## How large does a crack get when it holds a fixed amount of trapped gas?

I am working through layer splitting by implantation. A flat circular crack in GaAs holds a fixed number $N$ of helium atoms at 250 °C, and the gas pressure drives the crack open. A larger crack has more room, so the pressure falls as it grows. At what radius does growth stop? I expected Young's modulus in the answer, but my attempt loses it. Does it really cancel, and does it matter whether the crack lies deep in the wafer or just below the surface?

---

## Answer

It cancels from the radius, though not from the pressure. If the crack volume obeys $V=Cpa^n$ and the gas is ideal, the radius is

$$a_{\rm eq}=\sqrt{\frac{nNk_BT}{4\pi G_c}} .$$

The depth matters through $n$: a deep crack has $n=3$, and a blister under a thin clamped layer has $n=6$. Here is the derivation.

### 1. Premises and conventions

- The crack is a circle of radius $a$ and stays circular as it grows. Its area is $A=\pi a^2$, counted once, not once per face.
- The solid is linearly elastic. The crack is closed when $p=0$, and the gas pressure $p$ is the sole load. There is vacuum outside the wafer and no residual stress.
- At pressure $p$ the crack volume is $V=Cpa^n$, with $n>0$ and with $C>0$ independent of $p$ and $a$.
- The number $N$ of gas atoms in the crack is fixed. Gas and solid share a fixed temperature $T$.
- The gas is ideal, $pV=Nk_BT$. Section 7 replaces this premise by a less restrictive one.
- Creating crack area costs a constant energy $G_c$ per unit of $A$. For reversible separation into two faces of surface energy $\gamma$ each, $G_c=2\gamma$.
- Growth is slow enough for kinetic energy to be left out of the balance.

The energy release rate is $G=-dF/dA$. Here $F$ is the Helmholtz free energy of the elastic solid plus the gas, without the cost of new crack area. Helmholtz free energy is the right potential because $T$ is fixed and the vacuum outside does no work.

### 2. Free energy at a given radius

Hold $a$ fixed and open the crack from zero volume to $V$. At an intermediate volume $V'$ the solid pushes back with pressure $V'/(Ca^n)$, so the stored elastic energy is

$$U(V,a)=\int_0^V\frac{V'}{Ca^n}\,dV'=\frac{V^2}{2Ca^n}.$$

Since $V=Cpa^n$, this equals $\tfrac12pV$.

For the gas, $\partial F_{\rm gas}/\partial V=-p=-Nk_BT/V$ at fixed $N$ and $T$. Integration gives

$$F_{\rm gas}=-Nk_BT\ln\frac{V}{V_0}+\text{const},$$

where $V_0$ is an arbitrary reference volume. The sum is

$$F(V,a)=\frac{V^2}{2Ca^n}-Nk_BT\ln\frac{V}{V_0}+\text{const}.$$

### 3. How far the crack opens

At fixed $a$ the volume adjusts until $\partial F/\partial V=0$:

$$\frac{V}{Ca^n}=\frac{Nk_BT}{V}
\quad\Longrightarrow\quad
V=\sqrt{CNk_BT\,a^n}.$$

The left side of the first equation is the pressure needed to hold the crack open, and the right side is the gas pressure. The second derivative,

$$\frac{\partial^2F}{\partial V^2}=\frac1{Ca^n}+\frac{Nk_BT}{V^2},$$

is positive for every $V>0$, so this stationary point is the unique minimum.

### 4. Energy release rate

Now let $a$ change while $V$ follows its equilibrium value. By the chain rule,

$$\frac{dF}{da}=\frac{\partial F}{\partial a}\bigg|_V+\frac{\partial F}{\partial V}\bigg|_a\frac{dV}{da}.$$

The second term vanishes by section 3. In the first term, $F_{\rm gas}$ does not depend on $a$ at fixed $V$, so the elastic energy alone contributes:

$$\frac{dF}{da}=\frac{\partial U}{\partial a}\bigg|_V=-\frac{nV^2}{2Ca^{n+1}}=-\frac{npV}{2a}.$$

With $dA=2\pi a\,da$,

$$G=-\frac1{2\pi a}\frac{dF}{da}=\frac{n\,pV}{4\pi a^2}. \tag{1}$$

The ideal-gas law has not been used in this last calculation beyond the balance of pressures. Inserting $pV=Nk_BT$ gives

$$G=\frac{nNk_BT}{4\pi a^2}. \tag{2}$$

This is where the modulus disappears. The crack compliance $C$ enters $G$ through the product $pV$, and the gas law fixes that product. A stiffer solid gives a higher pressure and a smaller volume in exactly compensating proportions.

**The same result from the total free energy.** Put the equilibrium volume back into $F$. The elastic part becomes

$$U=\frac{CNk_BT\,a^n}{2Ca^n}=\frac12Nk_BT,$$

which is independent of $a$. The gas part contains $\ln V=\tfrac n2\ln a+\text{const}$. Therefore

$$F(a)=-\frac n2Nk_BT\ln a+\text{const},$$

where $a$ is measured in any fixed unit of length. Its derivative $-nNk_BT/(2a)$, divided by $-2\pi a$, is again equation (2).

This form also shows who pays for the fracture. The stored elastic energy stays at $\tfrac12Nk_BT$ as the crack grows, so the released free energy comes from the expanding gas. The internal energy of an ideal gas is constant at fixed $T$, so the gas draws the corresponding energy as heat from its surroundings.

### 5. The equilibrium radius and its stability

Add the cost of crack area:

$$\Phi(a)=-\frac n2Nk_BT\ln a+\pi a^2G_c+\text{const}.$$

Then

$$\frac{d\Phi}{da}=2\pi a\left(G_c-\frac{nNk_BT}{4\pi a^2}\right)=2\pi a\,(G_c-G).$$

Setting this to zero gives $G=G_c$, and hence

$$\boxed{a_{\rm eq}=\sqrt{\frac{nNk_BT}{4\pi G_c}}} \tag{3}$$

The second derivative is

$$\frac{d^2\Phi}{da^2}=\frac{nNk_BT}{2a^2}+2\pi G_c>0 ,$$

so $a_{\rm eq}$ is the minimum of $\Phi$ over all radii.

A crack smaller than $a_{\rm eq}$ has $G>G_c$ and grows. As it grows, $G$ falls as $1/a^2$, and growth stops at $a_{\rm eq}$. A crack larger than $a_{\rm eq}$ has $G<G_c$ and does not grow. If separation is reversible, it closes back to $a_{\rm eq}$. If the faces cannot rejoin, it keeps its size, and $a_{\rm eq}$ is then the arrest radius for cracks that started smaller.

The fixed amount of gas is essential here. Suppose instead that a reservoir holds $p$ constant. The potential energy is then $U-pV=-\tfrac12Cp^2a^n$, and

$$G=\frac{nCp^2a^{n-2}}{4\pi}.$$

For $n>2$ this rises with $a$. Both geometries below have $n>2$, so at constant pressure a crack that reaches $G=G_c$ runs away instead of stopping.

### 6. The exponent for the two geometries

**Deep crack.** Take an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$, so large that the crack radius is the one relevant length. Define $E'=E/(1-\nu^2)$. Sneddon's solution for a uniformly pressurised circular crack in an infinite body gives the face-to-face opening

$$\delta(r)=\frac{8p}{\pi E'}\sqrt{a^2-r^2}.$$

Substituting $r=ax$ in the volume integral,

$$V=\int_0^a2\pi r\,\delta(r)\,dr=\frac{16pa^3}{E'}\int_0^1x\sqrt{1-x^2}\,dx=\frac{16pa^3}{3E'}.$$

So $n=3$ and $C=16/(3E')$. Equation (3) becomes

$$a_{\rm deep}=\sqrt{\frac{3Nk_BT}{4\pi G_c}}.$$

**Blister under a thin layer.** Let the crack lie at depth $h\ll a$ below the free surface. Treat the layer above it as a plate clamped at $r=a$, and the wafer below as rigid. For deflections $w\ll h$ the plate obeys

$$D\nabla^4w=p,\qquad D=\frac{E'h^3}{12},\qquad w(a)=w'(a)=0.$$

The solution that is regular at the centre is

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D}.$$

To check it, note that $\nabla^2r^4=16r^2$ and $\nabla^2r^2=4$, so $\nabla^4r^4=64$. The terms in $r^2$ and $r^0$ drop out under $\nabla^4$. The double zero at $r=a$ satisfies both clamping conditions. With $s=a^2-r^2$ and $ds=-2r\,dr$,

$$V=\int_0^a2\pi r\,w\,dr=\frac{\pi p}{64D}\int_0^{a^2}s^2\,ds=\frac{\pi pa^6}{192D}.$$

So $n=6$ and $C=\pi/(192D)$. Equation (3) becomes

$$a_{\rm blister}=\sqrt{\frac{3Nk_BT}{2\pi G_c}}.$$

At equal $N$, $T$ and $G_c$, the blister radius is $\sqrt2$ times the deep-crack radius, and its area is twice as large.

**Gas per unit of cracked area.** Rearranging equation (3),

$$\frac N{\pi a_{\rm eq}^2}=\frac{4G_c}{nk_BT}. \tag{4}$$

The right side does not contain $N$. If two separate cracks with the same $n$, at equilibrium and too far apart to interact, are replaced by one crack with their combined gas, the total cracked area at equilibrium is unchanged. More cracked area at the same $T$ and $G_c$ requires more gas or a larger $n$.

### 7. Where the elastic constants remain, and a test of the gas law

The condition $G=G_c$ also fixes the pressure. Put $V=Cpa^n$ into equation (1) and use the two values of $C$:

$$p_{\rm deep}=\sqrt{\frac{\pi E'G_c}{4a}},\qquad
p_{\rm blister}=\frac{\sqrt{128\,DG_c}}{a^2}. \tag{5}$$

These contain the stiffness. They follow from equation (1), so they do not require an ideal gas.

The pressure matters because the ideal-gas law leaves out the volume of the atoms. Replace it by

$$p(V-Nb)=Nk_BT,$$

where $b$ is a constant excluded volume per atom. Then $pV=Nk_BT+Nbp$. The argument leading to equation (1) still holds, because this gas free energy also depends on $V$ but not separately on $a$. Setting $G=G_c$ now gives

$$a^2=\frac{nNk_BT}{4\pi G_c}\left(1+\frac{bp}{k_BT}\right).$$

For the blister, let $a_0$ be the ideal-gas radius, $p_0$ the pressure from equation (5) at $a_0$, and $\beta=bp_0/(k_BT)$. Since $p=p_0a_0^2/a^2$, the ratio $u=a^2/a_0^2$ satisfies

$$u=1+\frac\beta u\quad\Longrightarrow\quad u^2-u-\beta=0.$$

The positive root gives

$$\frac a{a_0}=\sqrt{\frac{1+\sqrt{1+4\beta}}2}. \tag{6}$$

The ideal-gas radius is recovered as $\beta\to0$. For $\beta>0$ the crack is larger. The elastic constants then return to the radius through $p_0$.

### 8. Numbers for a helium blister in GaAs

Take a model GaAs wafer at 250 °C, which is $T=$ 523.15 K, with $N=$ 6 × 10¹⁰ helium atoms trapped in a crack at depth $h=$ 1 µm. The model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| fracture energy $G_c$ | 2 J/m² |
| Young's modulus $E$ | 85 GPa |
| Poisson's ratio $\nu$ | 0.3 |
| excluded volume per helium atom $b$ | 0.02 nm³ |

The results below therefore belong to this model. The ideal-gas radius needs $G_c$ alone from the table:

$$a_0=\sqrt{\frac{3Nk_BT}{2\pi G_c}}$$

This gives $a_0=$ **10.2 µm**. By equation (4), the gas content per cracked area is 1.85 × 10¹⁶ cm⁻².

Where does growth stop in each geometry? The plot shows $G$ from equation (2) against the crack radius for a blister and a deep crack, both holding $N=$ 6 × 10¹⁰ atoms of ideal gas at 250 °C. Each curve falls through $G_c=$ 2 J/m² once, at 7.19 µm for the deep crack and at 10.2 µm for the blister: to the left of its crossing a crack grows, and to the right it does not.

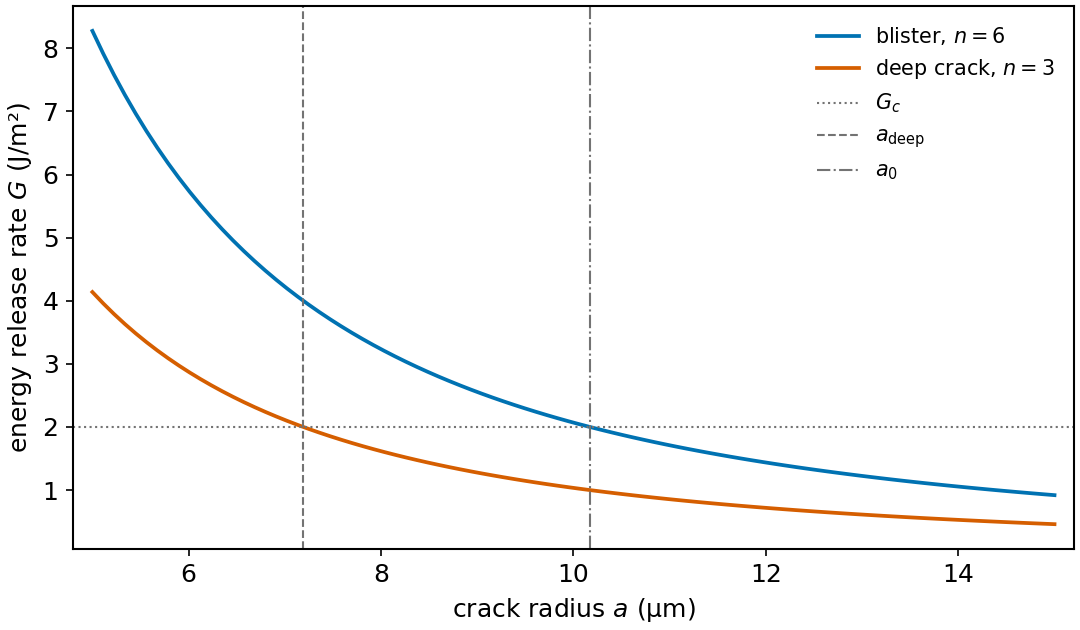

The other parameters let us check the premises:

- The bending stiffness is $D=$ 7.78 × 10⁻⁹ J, and equation (5) gives a pressure of 13.6 MPa.
- The central deflection $w(0)=pa_0^4/(64D)$ is 0.293 µm. The two ratios that the linear plate model takes as small are $h/a_0=$ 0.098 and $w(0)/h=$ 0.29.
- The excluded-volume parameter is $\beta=$ 0.038. Equation (6) then gives a radius of 10.4 µm, an increase of 1.8 %.

The same gas in a deep crack shows why the last check is needed. The ideal formula gives $a_{\rm deep}=$ 7.19 µm, but equation (5) puts the pressure there at 143 MPa. The corresponding $bp/(k_BT)$ is 0.40, more than five times the blister value. In this model the ideal-gas radius is thus a much closer estimate for the blister than for the deep crack with the same $N$.